MIX-AND-MATCH OVERLAY OF TEN KrF SCANNERS: COMMENTS IN THE MARGIN

The passage: Two implant layers are assigned independently, each with equal probability, to N scanners. The fingerprints of the scanners at a wafer point have sample variance S², with divisor N − 1. The mean-square matching overlay at that point is

M = 2S²(N − 1)/N.

Dedicating both layers to one scanner removes this static part.

▸ On "fingerprints"
The fingerprint fᵢ is the constant x displacement from the design grid that scanner i leaves at the point after alignment. Two premises belong to it. Both layers align to the same marks of an earlier layer, so the second layer does not follow the first. A scanner also has the same fᵢ in both layers. With scanner i for the first layer and scanner k for the second, the overlay is d = fₖ − fᵢ.

▸ On "mean-square"
The mean runs over the assignments, while the ten fingerprints stay fixed. There are N² ordered pairs (i, k), each with probability 1/N². Let m be the fleet mean and eᵢ = fᵢ − m, so that Σeᵢ = 0. Then

M = (1/N²) Σᵢ Σₖ (eₖ − eᵢ)² = (2/N) Σᵢ eᵢ²,

because the cross term contains (Σeᵢ)² = 0. Inserting Σeᵢ² = (N − 1)S² gives the passage's formula. The mean of d itself is zero, since each pair (i, k) is matched by (k, i) with the opposite sign.

▸ On "removes"
Dedication sets k = i for every wafer, hence d = 0. The fleet may be as badly matched as before; its spread no longer enters.

▸ A fleet to try it on
Ten scanners A to J have these made-up fingerprints, in nm:

A -6.0, B -4.0, C -3.0, D -1.0, E 0,
F 1.0, G 2.0, H 3.0, I 5.0, J 8.0.

They give S = 4.25 nm, M = 32.5 nm² and a root-mean-square overlay r = √M = 5.70 nm.

QUESTION
One condition is changed at a time, and the others keep their starting state. In which direction do M and r move, and how far?

(a) The second layer must run on a different scanner from the first.
(b) Half of the lots are dedicated; the other half are assigned as before.
(c) Scanner J receives a constant correction, in both layers, that brings it to the mean of the other nine.
(d) Scanner J is withdrawn, and nine scanners share both layers equally.
(e) Scanner E is withdrawn instead of J.
(f) The second layer gains a constant offset b = 3 nm on every scanner.

RESPONSES

▸ (a) No repeats
Reasoning: The rule strikes out the N pairs with i = k. Each of them contributed zero, so the sum of squares is unchanged but is shared among N(N − 1) pairs instead of N². M must rise, by the factor N/(N − 1) = 10/9.

Calculation: M = 2S² = 36.1 nm², and r rises to 6.01 nm. This locates the factor (N − 1)/N in the passage: it is the probability that the two layers meet different scanners.

▸ (b) Half dedicated
Reasoning: Dedicated lots contribute zero and the others contribute M as before. The mean square is therefore halved. The root-mean-square falls by the factor 1/√2, not by 1/2.

Calculation: M = 16.2 nm² and r = 4.03 nm. For a dedicated fraction p the factor in r is √(1 − p), so halving r takes p = 3/4.

▸ (c) Correcting J
Reasoning: Let g be the fingerprint of J minus the mean of the other nine. Averaged over those nine, the squared difference from J is g² plus their own mean-square spread about their mean. The correction −g removes the first term and leaves the second. J meets another scanner in 2(N − 1) of the N² pairs, so M falls by

2(N − 1)g²/N².

Any other constant correction of J leaves a remainder of g and hence a larger M.

Calculation: g = 8.33 nm. M falls by 12.5 nm² to 20 nm², and r falls to 4.47 nm.

▸ (d) Withdrawing J
Reasoning: It is tempting to change N from 10 to 9 in the formula and keep S. But S² belongs to the fleet, and the fleet has changed. Let Q be the sum of squares of the nine about their own mean. In (c) the corrected J sits on that mean and adds nothing to Q, so M = 2Q/N there. Without J, M = 2Q/(N − 1). Withdrawal therefore leaves a larger M than correction, by the factor 10/9.

Calculation: Multiplying the result of (c) by N/(N − 1) gives

M(after) = 2S² − 2g²/N,
M(after) − M(before) = 2(S² − g²)/N,

where S and N are those of the original fleet. Here M = 22.2 nm² and r = 4.71 nm. The sign has a simple criterion: withdrawing a scanner lowers M if its distance |g| from the mean of the others exceeds S. J meets it.

▸ (e) Withdrawing E
Reasoning: The last formula holds for any one scanner with its own g. E lies close to the mean of the other nine, with |g| below S, so the sign reverses: M rises although N falls. Its departure takes away small differences and leaves the large ones a greater share of the pairs. The rise cannot exceed 2S²/N, the value for g = 0.

Calculation: g = −0.556 nm, which gives M = 36.0 nm² and r = 6.00 nm. A smaller fleet is thus not by itself a better matched one.

M after the withdrawal of one scanner is compared with M of the full fleet, as a function of the withdrawn scanner's g, with N = 10 and S = 4.25 nm of the original fleet held fixed. The two agree at g = ±S: between these values withdrawal raises M, and outside them it lowers M. E lies near the top of the parabola, above the full-fleet line, and J lies far out on the right, below it.

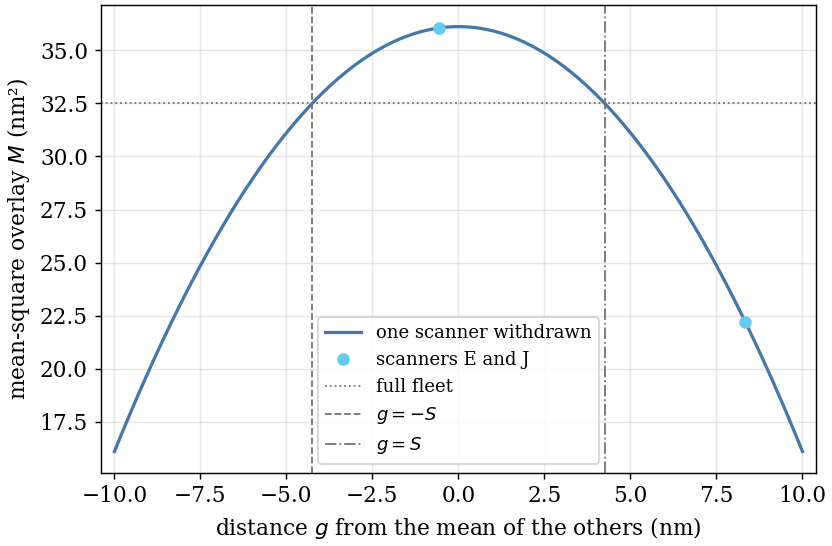

▸ (f) An offset between the layers
Reasoning: The overlay becomes d + b. Its mean square is M + 2b⟨d⟩ + b², and ⟨d⟩ = 0. M rises by b², whichever sign b has.

Calculation: The mean square becomes 41.5 nm² and r becomes 6.44 nm. Dedication would now leave |b| = 3 nm, because the offset arises between the layers and not between the scanners. If the same offset were added to both layers, it would cancel in d and change nothing.

▸ Last comment, beside the formula
The differences between the fingerprints, the weights of the pairs and the mean overlay answer all six cases. Changes (a), (b), (d) and (e) alter the weights of the pairs, (c) alters the differences, and (f) alters the mean.